# Appendix: Monochromatic decomposition of the Hubbard response

## Conventions and statement

The crystal has periodic boundary conditions over $N_k=N_KN_q$ primitive cells. They form $N_K$ supercells of $N_q=L_1L_2L_3$ primitive cells each. Primitive lattice vectors are $\mathbf R$, supercell lattice vectors are $\mathbf T$, and $\mathbf R_l$ labels the $N_q$ cells inside one supercell. For a magnetically ordered crystal, the primitive cell is the magnetic one. With $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, the commensurate grid is

$$\mathbf q=\sum_{i=1}^{3}\frac{m_i}{L_i}\mathbf b_i,\qquad m_i=0,\dots,L_i-1 .$$

The sum over this grid factorises into three geometric sums, so

$$\frac1{N_q}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R}=\begin{cases}1,&\mathbf R\text{ is a supercell vector}\\0,&\text{otherwise.}\end{cases}\tag{1}$$

Hubbard site $s$ in cell $\mathbf R$ has the projector $P_{s\mathbf R}=\sum_m|\varphi_{sm\mathbf R}\rangle\langle\varphi_{sm\mathbf R}|$, where $\varphi_{sm\mathbf R}(\mathbf r)=\varphi_{sm}(\mathbf r-\mathbf R)$. The projector acts equally on both spins. Its occupation $n_{s\mathbf R}$ is the sum of $\langle\psi|P_{s\mathbf R}|\psi\rangle$ over occupied spin orbitals. A perturbation repeated in every supercell is

$$H\to H+\alpha V_{s'l'},\qquad V_{s'l'}=\sum_{\mathbf T}P_{s',\mathbf R_{l'}+\mathbf T},\qquad \chi_{sl,s'l'}=\left.\frac{dn_{sl}}{d\alpha}\right|_{\alpha=0}.$$

The electron number is fixed. The Bloch perturbation of wave vector $\mathbf q$ is

$$V^{\mathbf q}_{s'}=\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}P_{s'\mathbf R}.$$

It obeys $(V^{\mathbf q}_{s'})^\dagger=V^{-\mathbf q}_{s'}$. The response to this complex source is defined by linearity: the response to $A+iB$, with $A$ and $B$ Hermitian, is that to $A$ plus $i$ times that to $B$. Let $\Delta_{\mathbf q}n_{ss'}$ be the response of $n_{s\mathbf 0}$ to $V^{\mathbf q}_{s'}$. The result is

$$\boxed{\;\chi_{sl,s'l'}=\frac1{N_q}\sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R_l-\mathbf R_{l'})}\,\Delta_{\mathbf q}n_{ss'}\;}\tag{2}$$

and each $\Delta_{\mathbf q}n_{ss'}$ follows from equations posed in one primitive cell.

## First derivation: Sternheimer equations

**Splitting the source.** By equation (1),

$$\frac1{N_q}\sum_{\mathbf q}e^{-i\mathbf q\cdot\mathbf R_{l'}}V^{\mathbf q}_{s'}=\sum_{\mathbf R}\left[\frac1{N_q}\sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R-\mathbf R_{l'})}\right]P_{s'\mathbf R}=V_{s'l'}.\tag{3}$$

**First-order orbitals.** Take a collinear Kohn–Sham insulator with Hamiltonian and projectors real in position space. The band index $v$ of an occupied state includes spin. Mixing among occupied orbitals leaves the density matrix unchanged, so the first-order orbital may be taken in the empty space, with projector $Q$:

$$(H-\varepsilon_{v\mathbf k})|\delta\psi^{\mathbf q}_{v\mathbf k}\rangle=-Q\,(V^{\mathbf q}_{s'}+\delta V^{\mathbf q}_{\rm Hxc})|\psi_{v\mathbf k}\rangle .\tag{4}$$

The gap makes $H-\varepsilon_{v\mathbf k}$ positive on that space, so equation (4) has a unique solution there for a given right-hand side.

**Bloch character.** Write $\psi_{v\mathbf k}=N_k^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{v\mathbf k}$, with $u_{v\mathbf k}$ periodic and normalised in one cell. Define the periodic functions

$$p_{sm\mathbf k}(\mathbf r)=\sum_{\mathbf R}e^{-i\mathbf k\cdot(\mathbf r-\mathbf R)}\varphi_{sm}(\mathbf r-\mathbf R).$$

Since $\langle\varphi_{sm\mathbf R}|\psi_{v\mathbf k}\rangle=N_k^{-1/2}e^{i\mathbf k\cdot\mathbf R}\langle p_{sm\mathbf k}|u_{v\mathbf k}\rangle$, with the last bracket over one cell,

$$V^{\mathbf q}_{s'}\psi_{v\mathbf k}=N_k^{-1/2}e^{i(\mathbf k+\mathbf q)\cdot\mathbf r}\sum_m p_{s'm,\mathbf k+\mathbf q}(\mathbf r)\,\langle p_{s'm\mathbf k}|u_{v\mathbf k}\rangle .$$

The bare source therefore takes wave vector $\mathbf k$ to $\mathbf k+\mathbf q$. Suppose that $\delta V^{\mathbf q}_{\rm Hxc}=e^{i\mathbf q\cdot\mathbf r}\delta v^{\mathbf q}$, with $\delta v^{\mathbf q}$ periodic. Because $H$ commutes with primitive translations, $\delta\psi^{\mathbf q}_{v\mathbf k}=N_k^{-1/2}e^{i(\mathbf k+\mathbf q)\cdot\mathbf r}w^{\mathbf q}_{v\mathbf k}$, with $w^{\mathbf q}_{v\mathbf k}$ periodic. With $H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$, equation (4) becomes

$$(H_{\mathbf k+\mathbf q}-\varepsilon_{v\mathbf k})w^{\mathbf q}_{v\mathbf k}=-Q_{\mathbf k+\mathbf q}\left[\sum_m p_{s'm,\mathbf k+\mathbf q}\langle p_{s'm\mathbf k}|u_{v\mathbf k}\rangle+\delta v^{\mathbf q}u_{v\mathbf k}\right].\tag{5}$$

**Self-consistency.** Linear extension gives the density response

$$\delta\rho^{\mathbf q}=\sum_{v\mathbf k}\left[\psi_{v\mathbf k}^*\delta\psi^{\mathbf q}_{v\mathbf k}+(\delta\psi^{-\mathbf q}_{v\mathbf k})^*\psi_{v\mathbf k}\right],$$

and the same sum restricted to one spin gives each spin density. Reality implies that the conjugate of the equation for $(-\mathbf k,-\mathbf q)$ is the equation for $(\mathbf k,\mathbf q)$. The second term therefore equals the first after $\mathbf k\to-\mathbf k$ in the sum, and

$$\delta\rho^{\mathbf q}(\mathbf r)=\frac{2e^{i\mathbf q\cdot\mathbf r}}{N_k}\sum_{v\mathbf k}u^*_{v\mathbf k}(\mathbf r)w^{\mathbf q}_{v\mathbf k}(\mathbf r).\tag{6}$$

The Hartree, exchange and correlation kernel is invariant under a common primitive translation of both arguments. It maps a density of the form (6) to a potential of the form $e^{i\mathbf q\cdot\mathbf r}\delta v^{\mathbf q}$. The supposed form thus closes on itself, and it is the solution when the self-consistent linear problem has one solution. At $\mathbf q=\mathbf 0$, orthogonality of $w$ to the occupied functions makes the total induced charge zero. The cell average of the Hartree potential is set to zero there, as it is in the supercell.

**Occupations.** Inserting the orbitals into $n_{s\mathbf R}$ gives the factor $e^{-i\mathbf k\cdot\mathbf R}e^{i(\mathbf k+\mathbf q)\cdot\mathbf R}=e^{i\mathbf q\cdot\mathbf R}$. The response of $n_{s\mathbf R}$ is therefore $e^{i\mathbf q\cdot\mathbf R}\Delta_{\mathbf q}n_{ss'}$, where

$$\Delta_{\mathbf q}n_{ss'}=\frac2{N_k}\sum_{v\mathbf k}\sum_m\langle u_{v\mathbf k}|p_{sm\mathbf k}\rangle\langle p_{sm,\mathbf k+\mathbf q}|w^{\mathbf q}_{v\mathbf k}\rangle .\tag{7}$$

By linearity, the response to $V_{s'l'}$ is the superposition of Bloch responses with the coefficients in equation (3). Its value at $\mathbf R_l$ is equation (2).

## Second derivation: energy Hessian and pair sums

**Translation symmetry of the Hessian.** Let $E(\{\alpha_{sl}\})$ be the energy per supercell in the presence of $\sum_{sl}\alpha_{sl}V_{sl}$, on the branch that starts from the unperturbed ground state. The energy is stationary with respect to the electronic variables, so the Hellmann–Feynman theorem gives $\partial E/\partial\alpha_{sl}=n_{sl}$. Hence

$$\chi_{sl,s'l'}=\left.\frac{\partial^2E}{\partial\alpha_{sl}\,\partial\alpha_{s'l'}}\right|_{0}.$$

The unperturbed ground state is invariant under primitive translations. Moving the whole pattern $\alpha_{sl}$ by a primitive vector therefore leaves $E$ unchanged. Differentiating this equality twice shows that $\chi$ depends on the two cells through their difference:

$$\chi_{sl,s'l'}=C_{ss'}(\mathbf R_l-\mathbf R_{l'}),\qquad C_{ss'}(\mathbf R+\mathbf T)=C_{ss'}(\mathbf R).$$

**Diagonalisation.** Define the blocks

$$X_{ss'}(\mathbf q)=\sum_l e^{-i\mathbf q\cdot\mathbf R_l}C_{ss'}(\mathbf R_l).\tag{8}$$

Multiplication by $e^{i\mathbf q\cdot(\mathbf R_l-\mathbf R_{l'})}/N_q$ and summation over $\mathbf q$ gives, by equation (1),

$$C_{ss'}(\mathbf R_l-\mathbf R_{l'})=\frac1{N_q}\sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R_l-\mathbf R_{l'})}X_{ss'}(\mathbf q).\tag{9}$$

To identify $X$, apply the pattern $e^{i\mathbf q\cdot\mathbf R_{l'}}$ on site type $s'$, which is the source $V^{\mathbf q}_{s'}$. The response in cell $l$ is

$$\sum_{l'}C_{ss'}(\mathbf R_l-\mathbf R_{l'})e^{i\mathbf q\cdot\mathbf R_{l'}}=e^{i\mathbf q\cdot\mathbf R_l}X_{ss'}(\mathbf q).$$

Thus $X_{ss'}(\mathbf q)=\Delta_{\mathbf q}n_{ss'}$, and equation (9) is equation (2).

**Reduction to one primitive cell.** For a Kohn–Sham insulator, first-order perturbation theory at fixed Hartree, exchange and correlation potential gives the response of $\langle A\rangle$ to a source $B$:

$$\Pi(A,B)=-\sum_{v\mathbf k}\sum_{c\mathbf k'}\frac{\langle v\mathbf k|A|c\mathbf k'\rangle\langle c\mathbf k'|B|v\mathbf k\rangle+\langle v\mathbf k|B|c\mathbf k'\rangle\langle c\mathbf k'|A|v\mathbf k\rangle}{\varepsilon_{c\mathbf k'}-\varepsilon_{v\mathbf k}} .\tag{10}$$

Here $c$ labels empty bands. If $B$ gains the factor $e^{-i\mathbf q\cdot\mathbf R}$ when it is translated by $\mathbf R$, as $V^{\mathbf q}_{s'}$ does, its matrix elements vanish unless the final wave vector exceeds the initial one by $\mathbf q$, modulo a primitive reciprocal vector. Each term then contains Bloch functions at two wave vectors, and each matrix element reduces to integrals over one primitive cell.

Let $O_a=e^{i(\mathbf q+\mathbf G)\cdot\mathbf r}|\sigma\rangle\langle\sigma|$ with $a=(\sigma,\mathbf G)$, and let $\Omega$ be the crystal volume. For collinear spins and a local exchange-correlation potential, the induced potential is $\sum_a y_aO_a$. Translation invariance of the kernel keeps $\mathbf q$ fixed, so its matrix $K_{ab}(\mathbf q)$ acts on the density coefficients

$$\delta\rho_a=\frac1\Omega\left[\Pi(O_a^\dagger,V^{\mathbf q}_{s'})+\sum_b\Pi(O_a^\dagger,O_b)y_b\right],\qquad y_a=\sum_bK_{ab}(\mathbf q)\,\delta\rho_b .$$

This closed linear system determines $y$, and

$$\Delta_{\mathbf q}n_{ss'}=\Pi(P_{s\mathbf 0},V^{\mathbf q}_{s'})+\sum_a\Pi(P_{s\mathbf 0},O_a)\,y_a .\tag{11}$$

The sum over empty states in equation (10) is the spectral form of the inverse of $H-\varepsilon_{v\mathbf k}$ on the empty space. Carrying out that inverse by solving linear equations gives the primitive-cell Sternheimer equations at $\mathbf q$ and $-\mathbf q$.

## What each route assumes

Both routes assume linear response at fixed electron number, an unperturbed state invariant under primitive translations, translated copies of the same projectors, and a grid commensurate with the supercell.

The **Sternheimer route** also assumes:

- a gap between occupied and empty orbitals;
- a local induced potential and a kernel with primitive translation invariance;
- a unique self-consistent first-order solution;
- a real Hamiltonian and real projectors, which give the factor 2 in equations (6) and (7).

The **Hessian route** assumes, for equation (9), a stationary energy that is twice continuously differentiable at zero perturbation. That part uses neither orbitals nor a gap. The reduction to one primitive cell adds collinear Kohn–Sham orbitals, a gap, the same conditions on the induced potential and the kernel, and a solvable linear system for $y$. It keeps both terms of equation (10), so it does not require reality.

## Hubbard parameter and convergence with the grid

Let $\chi^0$ be the response with the induced Hartree, exchange and correlation potential set to zero, and let $X^0(\mathbf q)$ be its blocks. The Hubbard parameter is defined as $U_s=[(\chi^0)^{-1}-\chi^{-1}]_{sl,sl}$, with the inverses taken in the space of Hubbard sites. The Fourier transformation in equation (9) diagonalises both matrices in the cell index. If all blocks are invertible,

$$U_s=\frac1{N_q}\sum_{\mathbf q}\left[X^0(\mathbf q)^{-1}-X(\mathbf q)^{-1}\right]_{ss}.\tag{12}$$

**A rock-salt model.** Consider a model rock-salt oxide of a memory layer, with one metal site $d$ and one ligand site $p$ per primitive cell. The metal site is the Hubbard site. Each of its six bonds to ligands moves $g(\alpha_p-\alpha_d)$ electrons onto the metal at fixed induced potential, with an assumed $g=$ 0.05 eV$^{-1}$. Added electrons raise the potential on their own site by $I_d$ or $I_p$ per electron, with assumed values $I_d=$ 8 eV and $I_p=$ 5 eV.

With $\theta_i=\mathbf q\cdot\mathbf a_i$, the sum $S$ of the six bond phases obeys $|S|^2=36\gamma^2$, where

$$\gamma=\frac13\left[\cos\frac{\theta_2+\theta_3-\theta_1}2+\cos\frac{\theta_1+\theta_3-\theta_2}2+\cos\frac{\theta_1+\theta_2-\theta_3}2\right].$$

Apply a unit potential to the metal sites with wave vector $\mathbf q$. The total potentials are $u_d=1+I_dn_d$ and $u_p=I_pn_p$, where $n_d$ and $n_p$ are the induced occupations, and

$$n_d=-6gu_d+gSu_p,\qquad n_p=gS^*u_d-6gu_p .$$

The second equation gives $u_p=gI_pS^*u_d/(1+6gI_p)$. Substitution in the first gives

$$n_d=-6g(1-x\gamma^2)u_d,\qquad x=\frac{6gI_p}{1+6gI_p}.$$

Since $X(\mathbf q)=n_d$ and $X^0(\mathbf q)=-6g$, equation (12) becomes

$$U=I_d+\frac1{N_q}\sum_{\mathbf q}\frac1{6g}\,\frac{x\gamma^2}{1-x\gamma^2}.\tag{13}$$

On a $3\times2\times1$ supercell, direct inversion of the real-space response matrices gives $U=$ 9.08789 eV. Equation (13) on the corresponding grid gives 9.08789 eV.

**The converged value.** On an infinitely fine grid the sum becomes an average over the Brillouin zone. The three arguments of the cosines in $\gamma$ may then be averaged as independent angles, because $\gamma^2$ is unchanged when all three shift by $\pi$. Terms odd in $\gamma$ average to zero, so $\langle(1-x\gamma^2)^{-1}\rangle=\langle(1-\sqrt x\,\gamma)^{-1}\rangle$. Writing the last fraction as an integral over $e^{-s(1-\sqrt x\gamma)}$ and averaging each angle gives

$$U_\infty=I_d+\frac1{6g}\left[\int_0^\infty e^{-s}I_0\!\left(\frac{\sqrt x\,s}{3}\right)^3ds-1\right],$$

where $I_0$ is the modified Bessel function. The model value is $U_\infty=$ 8.46647 eV.

For $L\times L\times L$ grids, equation (13) gives:

| $L$ | $U_L$ (eV) | $U_L-U_\infty$ (meV) |
|---|---|---|
| 1 | 13.0000 | 4530 |
| 2 | 8.71429 | 248 |
| 3 | 8.49020 | 23.7 |
| 4 | 8.46924 | 2.77 |
| 6 | 8.46652 | 0.0481 |

The excess is an image sum. Expand the summand of equation (13) as $\sum_{\mathbf R}f_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}$. Equation (1) retains the supercell vectors, while the zone average retains $f_{\mathbf 0}$, so

$$U_L-U_\infty=\sum_{\mathbf T\ne\mathbf 0}f_{\mathbf T}.$$

The coefficients are non-negative because $x\gamma^2/(1-x\gamma^2)=\sum_{n\ge1}x^n\gamma^{2n}$ and $\gamma^2=|S|^2/36$ is a sum of phases with positive coefficients. Their total is the finite value of the summand at $\mathbf q=\mathbf 0$, so the expansion converges absolutely. The model value of $U$ therefore approaches its limit from above. At $L=1$, where $\gamma=1$, equation (13) reduces to $U=I_d+I_p$.

The ligand interaction $I_p$ is varied in the figure, which shows the excess $U_L-U_\infty$ on a logarithmic scale for four grids, with $g=$ 0.05 eV$^{-1}$ and $I_d=$ 8 eV held fixed. The excess grows with $I_p$ on every grid, so a stronger ligand interaction calls for a finer grid at the same accuracy. The vertical line marks the value used in the table, $I_p=$ 5 eV.

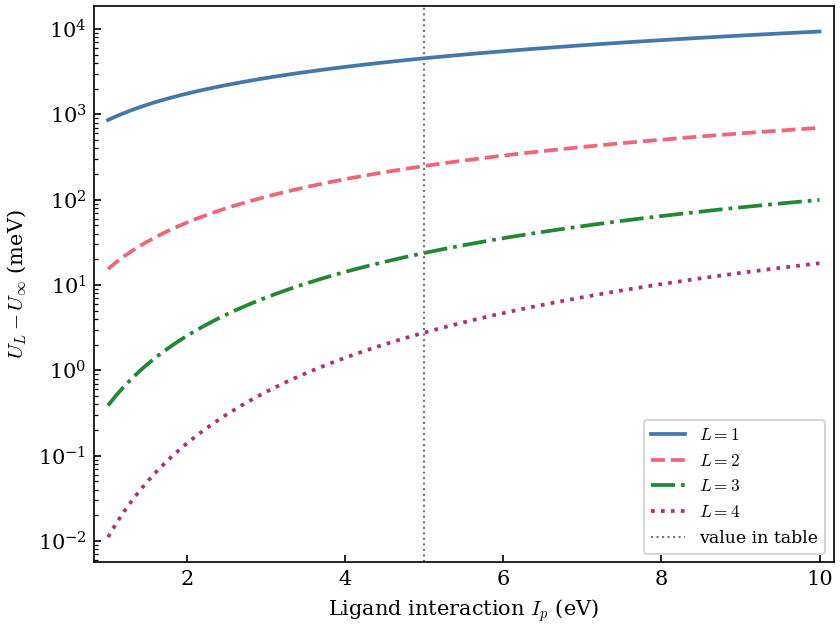

**Cost.** Assume that the work per wave vector $\mathbf k$ grows as the cube of the cell size, with equal iteration counts in both methods. One supercell response at $N_K$ wave vectors then costs $N_KN_q^3$ units. The equivalent primitive grid has $N_k=N_KN_q$ wave vectors, and the $N_q$ Bloch responses cost $N_qN_k=N_KN_q^2$ units. At equal sampling, the decomposition reduces the work by a factor $N_q$.